Vector optical theorem: how the extinction of aligned metal nanorods responds to a change

A particle takes power out of a light beam by absorbing it and by scattering it. The optical theorem gives the sum of the two from one complex number, the forward scattering amplitude projected on the incident polarization. The question for aligned nanorods is this: if the polarization, the shape, the host, the damping, the volume or the temperature is changed, which way does the extinction move, and how far?

1. Conventions

Units are SI and fields vary as exp(−iωt). The host is unbounded, uniform, isotropic, nonmagnetic and lossless, with real refractive index n_h and relative permittivity ε_h = n_h². Its wavenumber is k = n_h ω/c and its impedance is Z = 1/(n_h ε₀c). Wavelengths λ = 2πc/ω are vacuum wavelengths. A star means complex conjugation, and the dot product itself conjugates nothing.

The incident wave travels along the unit vector e_z:

E_i = E₀ e₀ exp(ikz),  H_i = e_z × E_i/Z.

The polarization vector e₀ is transverse and may be complex, with e₀*·e₀ = 1. The intensity is I₀ = |E₀|²/(2Z). The particle is finite and responds linearly. At a large distance r in the direction of the unit vector n, its scattered field is

E_s → E₀ f(n) exp(ikr)/r,  H_s → n × E_s/Z,  n·f = 0.  (1)

The amplitude f is a length and is taken to be smooth in n. A cross section is a power divided by I₀.

2. The theorem

The time-averaged energy flux is j = ½ Re(E × H*). With E = E_i + E_s it splits into an incident part, a scattered part and an interference part j_int. Integrate each over a sphere of radius r around the particle.

Because the host is lossless, the incident part integrates to zero and the net inward flux is the power absorbed in the particle. The scattered part gives C_sca = ∮|f|² dΩ. The energy balance is therefore

C_ext = C_sca + C_abs = −(r²/I₀) ∮ j_int·n dΩ.  (2)

The interference flux can be written j_int = ½ Re(E_i* × H_s + E_s × H_i*). Put μ = n·e_z, insert (1) and expand the two double cross products with n·f = 0:

j_int·n = (I₀/r) Re{g(n) exp[ikr(1 − μ)]},
g(n) = (1 + μ) e₀*·f − (n·e₀*)(e_z·f).  (3)

Let G(μ) be the integral of g over the azimuth about e_z. Then C_ext is −r times the real part of the integral of G exp[ikr(1 − μ)] from μ = −1 to 1. On the sphere the phase is stationary at two points, forward (μ = 1) and backward (μ = −1). Integration by parts in μ gives their contributions:

∫ G exp[ikr(1 − μ)] dμ = (i/kr)[G(1) − G(−1) exp(2ikr)] + O(1/(kr)²).  (4)

At both points n·e₀* = 0. In the backward direction 1 + μ vanishes too, so G(−1) = 0. In the forward direction G(1) = 4π e₀*·f(e_z). After multiplication by r, the remainder in (4) vanishes as r → ∞. So do the contributions of the parts of E_s that fall faster than 1/r, since they carry further powers of 1/r in front of the same oscillating integral. With −Re(iG) = Im G we obtain the vector optical theorem:

C_ext = C_sca + C_abs = (4π/k) Im[e₀*·f(e_z)].  (5)

For an isotropic, nonchiral sphere, symmetry under rotations about e_z and under reflections in planes containing e_z makes the forward amplitude the same multiple of e₀ for every polarization. Define the dimensionless amplitude S(0) by f(e_z) = (i/k) S(0) e₀. Then, for any polarization,

C_ext = (4π/k²) Re S(0).  (6)

A rod lying across the beam lacks this rotational symmetry and needs two forward amplitudes.

3. The rod model

Take a dilute set of identical, parallel nanorods of a model contact metal, buried in a transparent dielectric. Each rod is assumed to be driven by the incident wave alone, and cross sections are per rod. A rod is a prolate spheroid along e_x, with length ℓ, width d, aspect ratio m = ℓ/d and volume V = πℓd²/6. The label ∥ means e₀ = e_x and the label ⊥ means e₀ = e_y.

We treat the rod as small against the wavelength and replace it by a point electric dipole p = ε₀ε_h E₀ a. Here a = α∥ (e₀·e_x) e_x + α⊥ (e₀·e_y) e_y, and the polarizabilities α are volumes. The dipole far field gives

f(n) = (k²/4π)[a − n(n·a)].  (7)

For either principal polarization, the theorem (5) and the angular integral of |f|² yield

C_ext = k Im α,  C_sca = k⁴|α|²/(6π).  (8)

The metal has relative permittivity ε. The field inside it is taken as uniform, E_in = p/[ε₀(ε − ε_h)V], and dissipates the power ½ωε₀ Im ε |E_in|² V. Hence

C_abs = k|α|² ε_h Im ε/(V|ε − ε_h|²).  (9)

Electrostatics gives the polarizability α_s of a spheroid in terms of a depolarization factor L:

1/α_s = [L + ε_h/(ε − ε_h)]/V,  (10)

L∥ = [m arcosh(m)/√(m² − 1) − 1]/(m² − 1),  L⊥ = (1 − L∥)/2.  (11)

The theorem now constrains the model. Insert (8) and (9) in C_ext = C_sca + C_abs and divide by k|α|²:

−Im(1/α) = k³/(6π) + ε_h Im ε/(V|ε − ε_h|²).

The electrostatic expression (10) supplies the second term and lacks the first. We keep its real part as a premise and add the term that energy conservation demands:

1/α = 1/α_s − ik³/(6π).  (12)

Finally, the metal is given the Drude permittivity

ε = ε_b − ω_p²/[ω(ω + iγ)],  (13)

with background permittivity ε_b, plasma frequency ω_p and damping rate γ. The assumed parameters are ε_b = 9, ħω_p = 9 eV, ħγ = 0.08 eV, n_h = 1.5, ℓ = 48 nm and d = 16 nm. All results below belong to this model. One measured property of gold enters, its thermal expansion in Change 6.

4. A rule for making predictions

Substituting (13) in (10) separates a constant from a resonance:

α_s/V = (ε_b − ε_h)/D + A/(ω₀² − ω² − iγω),
D = Lε_b + (1 − L)ε_h,  ω₀² = Lω_p²/D,  A = ε_h ω_p²/D².  (14)

Each polarization has its own L, and so its own resonance wavelength λ₀ = 2πc/ω₀ and strength A. For predictions near a resonance we drop the constant. Equation (12) then becomes

α = VA/(ω₀² − ω² − iωΓ),  Γ = γ + γ_r,  γ_r = VA n_h³ω²/(6πc³).  (15)

The rate γ_r is the radiative damping, and we evaluate it at ω₀. Define the radiative share η = γ_r/Γ. By (8), the extinction at ω₀ is

C_r = n_h VA/(cΓ) = (6π/k²) η,  (16)

of which the fraction η is scattered and the fraction 1 − η is absorbed. Close to ω₀, where ω₀² − ω² ≈ 2ω₀(ω₀ − ω), the line has the shape

C_ext ≈ C_r/(1 + y²),  y = 2(ω − ω₀)/Γ,  (17)

so Γ is its full width at half height. Take the logarithmic differential of (16), using γ_r ∝ VA n_h³/λ₀². To first order,

δ ln C_r = (1 − η) δ ln(VA/γ) + (1 − 3η) δ ln n_h + 2η δ ln λ₀.  (18)

Below, "predicted" refers to the reasoning given with each change. A finite step is inserted as δ ln Q = ln(Q_new/Q_old), and the outcome is exponentiated. "Calculated" refers to (8)–(13) with the constant kept, and a calculated peak is the numerically located maximum of C_ext.

The starting point is:

Quantity | ∥ | ⊥
Depolarization factor L | 0.109 | 0.446
Radiative share η | 0.102 | 0.0782
Predicted λ₀ (nm) | 721.7 | 473.2
Calculated peak position (nm) | 721.8 | 473.2
Predicted height C_r (nm²) | 1.124 × 10⁴ | 3715
Calculated peak height (nm²) | 1.124 × 10⁴ | 3715

Rule and calculation agree in position and height to better than one part in a thousand.

Call the starting value of λ₀ for ∥ the probe wavelength. There, ∥ light has C_sca = 1140 nm² and, from the Joule loss (9), C_abs = 1.01 × 10⁴ nm². Their sum equals the forward-amplitude value C∥ = 1.12 × 10⁴ nm². For ⊥ light the corresponding numbers are 0.562 nm², 4.96 nm² and C⊥ = 5.52 nm². The polarization contrast C∥/C⊥ is 2040.

5. Six changes, each made from the starting point

Change 1. Turn the polarization

The polarization is turned from the rod axis through θ = π/3. Does the extinction rise or fall?

Reasoning. With e₀ = e_x cos θ + e_y sin θ, the projection in (5) is proportional to α∥ cos²θ + α⊥ sin²θ. Therefore

C_ext(θ) = C∥ cos²θ + C⊥ sin²θ.  (19)

The forward wave also has a component perpendicular to e₀, proportional to (α⊥ − α∥) sin θ cos θ. It does not interfere with the incident wave and drops out of (5). At the probe wavelength C∥ dominates, so the extinction should fall to about cos²(π/3) = 1/4 of its value. At the ⊥ resonance the order of C∥ and C⊥ is reversed, so the same turn should raise it.

Calculation. At the probe wavelength the extinction is multiplied by 0.2504. At the ⊥ resonance C∥ = 38.8 nm² and C⊥ = 3720 nm², and it is multiplied by 72.1.

For circular polarization, e₀ = (e_x + i e_y)/√2, the projection e₀*·a is (α∥ + α⊥)/2, and the extinction is the mean of C∥ and C⊥. The conjugate in (5) matters here: without it the sum would turn into a difference.

Change 2. Make the rods more slender

The aspect ratio goes from 3.0 to 3.3 at fixed volume. How do the two peaks move?

Reasoning. The factor L measures the depolarizing field of the surface charges, which acts as the restoring force on the electrons. Differentiating (11) gives

dL∥/d ln m = [1 − (2m² + 1)L∥]/(m² − 1),

which is −0.133 at the starting point. Thus L∥ falls, and L⊥ rises by half as much. From (14),

δ ln λ₀ = −ε_h δL/(2DL),  δ ln A = −2(ε_b − ε_h) δL/D.

Since ε_b > ε_h, both changes have the sign opposite to δL, and by (18) so has the change of height. The ∥ peak should move to longer wavelength and grow. The ⊥ peak should move to shorter wavelength and shrink. Its shift should be the smaller one, because its |δL| is halved and both its L and its D are larger.

Calculation.

Response | predicted | calculated
∥ shift (nm) | 32.5 | 33.4
⊥ shift (nm) | −1.44 | −1.36
∥ height change (%) | 6.24 | 6.09
⊥ height change (%) | −1.54 | −1.46

The two peaks move apart, and the ∥ peak accounts for most of the added separation.

Change 3. Raise the index of the host

The index goes from 1.5 to 1.53. Which polarization responds more?

Reasoning. A more polarizable host screens the surface charges and weakens the restoring force, so both peaks should move to longer wavelength. Let b = (1 − L)ε_h/D be the share of the host in D. From (14),

δ ln λ₀ = b δ ln n_h,  δ ln A = (2 − 4b) δ ln n_h.

The share is b = 0.672 for ∥ and 0.237 for ⊥, so the ∥ peak should shift more. For the height, (18) gives

δ ln C_r = [3 − 5η − (4 − 6η)b] δ ln n_h.

The bracket is 0.213 for ∥ and 1.77 for ⊥. Both peaks should grow, but the large b that makes the ∥ peak shift also cancels most of its growth.

Calculation.

Response | predicted | calculated
∥ shift (nm) | 9.67 | 9.74
⊥ shift (nm) | 2.23 | 2.26
∥ height change (%) | 0.423 | 0.392
⊥ height change (%) | 3.57 | 3.53

The ∥ peak responds more in position and the ⊥ peak more in relative height. The ⊥ shift also tells Changes 2 and 3 apart: it opposes the ∥ shift when the shape changes and follows it when the host changes.

Change 4. Double the damping in the metal

The rate γ becomes 2γ. Does a lossier metal take more light out of the beam?

Reasoning. The answer depends on the detuning. On resonance α is imaginary in (15), and its size is limited by the damping. The width goes from Γ to Γ + γ = (2 − η)Γ, so by (16) the ∥ peak should fall by the factor 1/(2 − η). It should keep its position, because ω₀ does not contain γ.

For ⊥ light at the probe wavelength, the detuning ω₀² − ω² is 28.5 times γω. Here we keep both terms of (14): the constant contains no γ, and the detuning dominates the denominator of the other term. The size of the dipole then hardly depends on γ, and the same holds for C_sca. The imaginary part of α_s in (14), and with it the absorption, is nearly proportional to γ. So C⊥ should rise by the factor 1 + C_abs/C_ext, formed with its starting values.

Calculation.

Factor | predicted | calculated
∥ peak height | 0.527 | 0.527
C⊥ at the probe wavelength | 1.90 | 1.89
Contrast C∥/C⊥ at the probe wavelength | 0.278 | 0.279

The calculated ∥ peak shifts by 0.07 nm. At one and the same wavelength, added loss lowers the extinction for one polarization and raises it for the other, and both effects reduce the contrast.

The starting rod, with ħγ = 0.08 eV, is compared in the figure with the lossier one, with 0.16 eV, through their calculated extinction spectra for both polarizations at fixed shape, volume and host. Doubling the damping lowers each line near its center and raises it in the wings. The probe wavelength lies at the center of the ∥ line but far out in the wing of the ⊥ line, so the gap between the two polarizations narrows there from both sides.

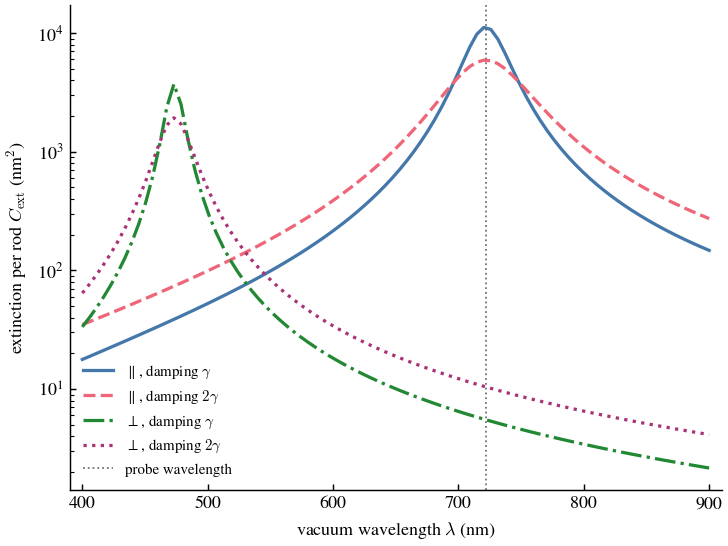

Change 5. Double the volume

The volume V is doubled at fixed shape. Does the ∥ peak double?

Reasoning. The quantities L, ω₀ and A do not contain V, so the peak should stay in place. The numerator of (16) doubles, but γ_r doubles too, and the width becomes (1 + η)Γ. The height should therefore grow by 2/(1 + η), which is less than two. The resonant value of |α| grows by the same factor. By (8) the scattering should grow by 4/(1 + η)², and by (9) the absorption by 2/(1 + η)².

Calculation.

Factor for ∥ | predicted | calculated
Peak height | 1.82 | 1.82
C_sca at the probe wavelength | 3.30 | 3.30
C_abs at the probe wavelength | 1.65 | 1.65

The calculated peak shifts by 0.09 nm. The shortfall from doubling comes from the radiative term in (12), and the same term sets a ceiling. Write 1/α = X − iY with X and Y real. For Im ε ≥ 0 we have Y ≥ k³/(6π), and so

C_ext = kY/(X² + Y²) ≤ k/Y ≤ 6π/k².

At the probe wavelength this ceiling on the extinction of an electric dipole is 1.11 × 10⁵ nm². By (16), the starting rod reaches the fraction η of it.

Change 6. Let the rods expand on warming

The rods are warmed from 293 K by 100 K. Give them the linear expansion coefficient of gold, β = 14.2 ppm/K (compiled value at 293 K, Kaye and Laby). Assume that β is constant over the interval, that the host lets the rods expand freely, and that ε_b, γ and n_h stay fixed. Assume also a fixed number of conduction electrons, with ω_p² proportional to their density. What does expansion alone do to the ∥ extinction?

Reasoning. Every length grows by the strain s = βΔT = 0.00142, so m and L are unchanged. To first order V rises by the fraction 3s and ω_p² falls by the same fraction, which leaves the product VA fixed. Equations (14) and (18) give

δ ln λ₀ = 3s/2,  δ ln C_r = 3ηs.

The peak should move to longer wavelength and gain slightly in height, because radiative damping is weaker at the lower frequency.

A fixed frequency on the flank of the line should respond more strongly than the height. Choose ω = ω₀ − Γ/2 of the starting rod, the half-height point on the long-wavelength side. There y = −1, and the motion of the line (17) gives

δ ln C_ext = δy = −2δω₀/Γ = 3s ω₀/Γ.

The sign is positive because the peak moves toward the chosen frequency. The strain is now multiplied by ω₀/Γ = 19.3 in place of η = 0.102.

Calculation. Replace V by V(1 + s)³ and ω_p² by ω_p²/(1 + s)³.

Response for ∥ | predicted | calculated
Peak shift (nm) | 1.54 | 1.54
Peak height change (%) | 0.0433 | 0.0432
Change on the flank (%) | 8.56 | 8.79

In this model the relative change of the extinction on the flank is more than a hundred times that of the peak height.